Resist absorption from the sidewall angle: an inverse problem

1. The wall in the threshold model

A positive-tone resist film of thickness d lies on a flat wafer. The coordinate x runs parallel to the wafer, across a pattern of long parallel lines, and z is the depth below the top of the film, so that the wafer is at z = d. The local dose is taken to be

D(x, z) = E I(x) exp(−αz).  (1)

Here E is the dose entering the film, averaged over one period of the pattern, I(x) is the image normalised to unit mean, and α > 0 is the attenuation coefficient per unit depth. Equation (1) contains three premises: the image has the same shape at every depth, no light returns from the wafer, and α does not change during exposure. Any lateral blur of the latent image is counted as part of I(x).

Development is described by a fixed threshold dose E_th. Resist is removed where D > E_th and remains elsewhere. Since D decreases with z, every point above the threshold is joined to the top surface by a vertical column of points that are also above it. The developer can thus reach the whole of that region, and the wall of the remaining line is the contour D = E_th. Its position x_e obeys

ln E + ln I(x_e) − αz = ln E_th.  (2)

Let g = d ln I/dx be the logarithmic slope of the image at x_e, and suppose that it is not zero. Differentiating (2) with respect to z at fixed E, and with respect to ln E at fixed z, gives

∂x_e/∂z = α/g,  ∂x_e/∂ln E = −1/g.  (3)

By the first relation the wall moves toward the brighter side with increasing depth, so a line is wider at its foot than at its top. Define the sidewall angle θ as the angle between the tangent to the wall and the wafer plane, measured inside the resist; a vertical wall has θ = π/2. Over a depth interval dz the wall moves sideways by α dz/|g|, and therefore

tan θ = |g|/α = |d ln I/dx|/α at x = x_e.  (4)

The exposure dose and the threshold enter (4) through the position of the edge. Because that position changes with depth, θ is a local quantity, and a reading of it must be assigned to a depth.

One angle fixes the ratio |g|/α, but not |g| and α separately. For a symmetric line centred on x = 0, take the right-hand wall, where g > 0, and write the width as w = 2x_e. The second relation in (3) gives ∂w/∂ln E = −2/g, and with (4)

α = 2 cot θ / |∂w/∂ln E|.  (5)

The change of width with dose thus supplies the image slope, and the angle converts that slope into an attenuation coefficient.

2. The problem

The film is a model of a methacrylate resist exposed at 193 nm, with low absorption in the sense αd < 1. Its thickness is d = 200 nm. The image has pitch p = 180 nm and is taken to be sinusoidal,

I(x) = 1 − m cos(2πx/p),  0 < m < 1,  (6)

with the resist line centred on the intensity minimum. Three exposures, j = 1, 2, 3, are developed, and for each the line width w_j and the tangent angle θ_j are read at half depth, z = d/2. The readings below were made up for this exercise and are rounded as data are; the parameters inferred from them belong to the model film.

Exposure 1: E₁ = 19.0 mJ/cm², w₁ = 112.9 nm, θ₁ = 86.5°
Exposure 2: E₂ = 25.0 mJ/cm², w₂ = 88.7 nm, θ₂ = 87.8°
Exposure 3: E₃ = 34.0 mJ/cm², w₃ = 69.2 nm, θ₃ = 88.0°

Each width has a standard error σ_w = 0.5 nm and each angle a standard error σ_θ = 0.2°, rounding included. These six errors are independent and have zero mean. The doses, the pitch and the thickness are treated as free of error. Angles are quoted in degrees and enter all formulas in radians.

The task is to find the modulation m, the attenuation coefficient α and the threshold E_th, to give their standard errors, and to test whether the model accounts for all six readings.

3. Inversion

Introduce the phase of the edge and its cosine and sine,

φ_j = πw_j/p,  c_j = cos φ_j,  s_j = sin φ_j.

At z = d/2 and x_e = w_j/2, the threshold condition (2) with the image (6) becomes

E_j (1 − m c_j) = E_h,  where E_h = E_th exp(αd/2).  (7)

The widths depend on α and E_th through the single combination E_h. Any change of α can be compensated by a change of E_th that leaves all half-depth widths as they were, so no number of such widths determines α.

Equation (7) says that c_j is a linear function of 1/E_j. We fix this straight line with the two outer exposures and keep the middle one for a test. Writing (7) for j = 1 and j = 3, subtracting to eliminate E_h and substituting back gives

m = (E₃ − E₁)/(E₃c₃ − E₁c₁),
E_h = E₁E₃ C/(E₃c₃ − E₁c₁),  with C = c₃ − c₁.  (8)

The data give c₁ = -0.3891 and c₃ = 0.3551, hence m = 0.771 and E_h = 24.70 mJ/cm².

The logarithmic slope of (6) at the edge is

g = (2π/p) m sin φ/(1 − m cos φ).  (9)

By (7) the denominator for exposure j is E_h/E_j, and by (8) m/E_h = (1/E₁ − 1/E₃)/C. The slope can therefore be written in terms of the readings:

g_j = (2π/p)(1/E₁ − 1/E₃) E_j s_j/C.  (10)

Each angle now yields, through (4), its own estimate of the attenuation coefficient,

α_j = g_j cot θ_j.  (11)

Since the derivative of cot θ is −1/sin²θ, the error of the angle contributes to α_j a standard error

u_j = g_j σ_θ/sin²θ_j.  (12)

We combine the three estimates with weights W_j that sum to 1. The angle errors give the combination a variance Σ W_j²u_j². Minimising it with a Lagrange multiplier for the sum of the weights makes W_j u_j² the same for all j, so that

α = Σ W_j α_j,  W_j = u²/u_j²,  1/u² = Σ 1/u_j²,  (13)

and the minimum variance is u². The three exposures give the following values, with g_j, α_j and u_j in μm⁻¹.

Exposure 1: g₁ = 19.06, α₁ = 1.166, u₁ = 0.067, W₁ = 0.556
Exposure 2: g₂ = 27.22, α₂ = 1.046, u₂ = 0.095, W₂ = 0.274
Exposure 3: g₃ = 34.62, α₃ = 1.209, u₃ = 0.121, W₃ = 0.170

The weighted mean is α = 1.140 μm⁻¹. Then αd = 0.228, which meets the premise of low absorption, and the dose at the wafer is 80% of that at the top. The threshold follows from (7):

E_th = E_h exp(−αd/2) = 22.04 mJ/cm².  (14)

4. How the errors carry through

Write δ for the error of a quantity and keep terms of first order. A width error produces δφ_j = π δw_j/p, with standard deviation σ_φ = πσ_w/p = 0.00873, and δc_j = −s_j δφ_j. Each parameter error will be expressed as a linear combination of the independent errors δφ_j and δθ_j, whose contributions to a variance then add.

Modulation. Differentiating 1/m from (8) and using δm = −m² δ(1/m) gives

δm = m² (E₃s₃ δφ₃ − E₁s₁ δφ₁)/(E₃ − E₁),

σ_m = m² σ_φ √(E₁²s₁² + E₃²s₃²)/(E₃ − E₁) = 0.013.  (15)

Attenuation coefficient. The logarithmic differential of (10) and (11) is

δα_j/α_j = cot φ_j δφ_j − δC/C − δθ_j/(sin θ_j cos θ_j),  (16)

where δC = s₁ δφ₁ − s₃ δφ₃. The term δC/C is common to all three estimates, so averaging does not reduce it. The weights also depend on the data, but their errors sum to zero and therefore contribute Σ δW_j (α_j − α) to the mean. Each term of this sum is a product of two errors and drops out at first order. Inserting (16) into (13) leaves

δα = Σ A_j δφ_j − Σ W_j g_j δθ_j/sin²θ_j,  (17)

with the coefficients

A₁ = W₁α₁ cot φ₁ − αs₁/C = -1.685 μm⁻¹,
A₂ = W₂α₂ cot φ₂ = 0.007 μm⁻¹,
A₃ = W₃α₃ cot φ₃ + αs₃/C = 1.510 μm⁻¹.

The second sum in (17) has variance u², and so

σ_α² = σ_φ² Σ A_j² + u².  (18)

The widths contribute a standard error of 0.020 μm⁻¹ and the angles one of u = 0.050 μm⁻¹. Together they give σ_α = 0.054 μm⁻¹, or 4.7% of α. The angles account for 86% of the variance. Averaging n independent readings of each angle would divide u² by n, and the two terms of (18) would become equal at n ≈ 6.4; beyond that, the widths would supply the larger part.

Threshold. The logarithmic differential of E_h in (8) is

δ ln E_h = δC/C − (E₁s₁ δφ₁ − E₃s₃ δφ₃)/(E₃c₃ − E₁c₁).

Bringing the two terms to a common denominator and using the expression for m reduces this to

δ ln E_h = (m/C)(s₁c₃ δφ₁ − s₃c₁ δφ₃).  (19)

By (14), δ ln E_th = δ ln E_h − (d/2) δα. The same width errors occur in both terms, so their coefficients must be collected before squaring:

δ ln E_th = Σ B_j δφ_j + (d/2) Σ W_j g_j δθ_j/sin²θ_j,  (20)

where

B₁ = m s₁c₃/C − A₁d/2,  B₂ = −A₂d/2,  B₃ = −m s₃c₁/C − A₃d/2.

The relative variance of the threshold is then

(σ_th/E_th)² = σ_φ² Σ B_j² + (ud/2)².  (21)

The inferred parameters, each with one standard error, are

m = 0.771 ± 0.013,
α = (1.140 ± 0.054) μm⁻¹,
E_th = (22.04 ± 0.15) mJ/cm².

The errors of α and E_th are not independent. Multiplying (17) by (20) and averaging gives

cov(α, ln E_th) = σ_φ² Σ A_j B_j − u²d/2,  (22)

which corresponds to a correlation coefficient of -0.77. The sign is negative because a more strongly absorbing film needs a lower threshold to reproduce the same widths at half depth. A prediction that uses both parameters must include this covariance. For example, the relative error of E_h recomputed from α and E_th is 0.44% with the covariance, in agreement with (19), and would come out as 0.88% without it.

5. Tests of the model

Six readings and three parameters leave three conditions that the data can fail. One of them concerns the widths. The linearity of c_j in 1/E_j requires the residual

r = c₂ − (1 − λ)c₁ − λc₃,  λ = (1/E₁ − 1/E₂)/(1/E₁ − 1/E₃),

to vanish apart from errors. Its standard error is

σ_r = σ_φ √[s₂² + (1 − λ)²s₁² + λ²s₃²].

The data give r = 0.0069 and σ_r = 0.0105, so the middle width agrees with the sinusoidal image within one standard error.

The other two conditions state that the three α_j are equal. With the angle errors alone, the sum

χ² = Σ (α_j − α)²/u_j²

has expectation 2, the number of estimates less the one fitted mean. Its value is 1.46, so the angle errors suffice to explain the scatter. For comparison, suppose the angle were the same for all three exposures. The sum of squared deviations of the θ_j from their mean, divided by σ_θ², would again have expectation 2, but its value is 33.2. The data thus resolve the steepening of the wall with increasing image slope that (4) predicts.

The inferred parameters must also give a wall that runs through the whole film. The top of the line survives if E(1 − m) < E_th, and the space clears to the wafer if E(1 + m) exp(−αd) > E_th. Together these require

E_th exp(αd)/(1 + m) < E < E_th/(1 − m).  (23)

The limits are 15.6 and 96.0 mJ/cm², and all three doses lie between them.

6. Errors shared by all readings

The standard errors above rest on the independence of the readings. An error common to a set of readings is found by inserting the same shift for each of them.

If all doses are wrong by one calibration factor, that factor cancels from m in (8) and from g_j in (10). The inferred α is unchanged, while E_h and E_th are multiplied by the factor.

If all angles are too large by η_θ, equation (17) gives

δα = −η_θ Σ W_j g_j/sin²θ_j.

For η_θ = σ_θ the shift is -0.084 μm⁻¹. Its magnitude exceeds u, because the three contributions now add linearly instead of in quadrature.

If all widths are too large by η_w, the same equation gives

δα = (πη_w/p)(A₁ + A₂ + A₃).

For η_w = σ_w the shift is −0.0015 μm⁻¹, less than a tenth in magnitude of the contribution of independent width errors of that size. The coefficients A₁ and A₃ have opposite signs and largely cancel, as expected from (5), where the width enters through its change with dose.

A further shared error arises if the tangent at half depth is confused with the chord from the top of the wall to its foot. Solving (2) with the image (6) gives the whole profile,

w(z) = (p/π) arccos{[1 − (E_th/E) exp(αz)]/m}.  (24)

The chord angle θ_ch satisfies cot θ_ch = [w(d) − w(0)]/(2d), which by (3) is the average of cot θ over the depth. For exposure 1 the inferred parameters give w(0) = 102.0 nm and w(d) = 126.4 nm. The chord angle is 86.51° and the tangent angle at half depth is 86.58°, a difference smaller than σ_θ for this exposure.

7. Limits set by the absorption

Substituting cot θ = α/g into (12) shows how the error contributed by one angle reading depends on the film and the image:

u_j = σ_θ (g + α²/g),  u_j/α = σ_θ (g/α + α/g).  (25)

As α tends to zero, the absolute error tends to gσ_θ and the relative error grows as 1/α. The wall departs from the vertical by less than one standard error when α < g tan σ_θ, which for the slope of exposure 1 means α < 0.067 μm⁻¹. For g > α the error in (25) increases with g at a given σ_θ, so exposure 1, which has the smallest slope, carries the largest weight in (13).

The inferred parameters also fix the angles that this film and image can produce. A half-depth width of p/2 means φ = π/2, which by (7) requires E = E_h. Equations (4) and (9) then give

tan θ = 2πm/(pα),  θ = 87.6°.

Raising this angle to a target of 89.0° with the same image and width would require α to fall to 0.47 μm⁻¹.

At fixed α the angle can be raised by changing the dose, which moves the edge to another part of the image. The derivative of (9) with respect to φ is proportional to (cos φ − m)/(1 − m cos φ)², so the slope is greatest at cos φ = m. There

tan θ_max = 2πm/[pα√(1 − m²)],  E = E_h/(1 − m²).  (26)

This dose, 60.8 mJ/cm², lies within the range (23) and leaves a line 39.6 nm wide at half depth, with θ_max = 88.5°. Under the premises (1) and (6) and a fixed threshold, no dose gives a steeper wall in a film with the inferred absorption and image modulation.

A broad maximum follows the steep initial rise of the half-depth angle with dose, plotted from (4), (7) and (9) with m = 0.771 and E_h = 24.70 mJ/cm² held fixed. The three readings lie on the rising side, close to the curve for α = 1.140 μm⁻¹. The outer curves have α changed by ±σ_α, and even the one with the weaker absorption stays below the target of 89.0° at every dose.

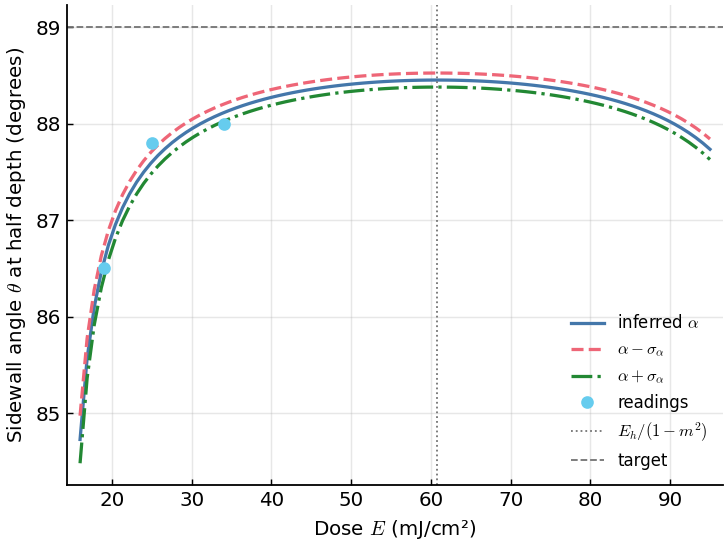

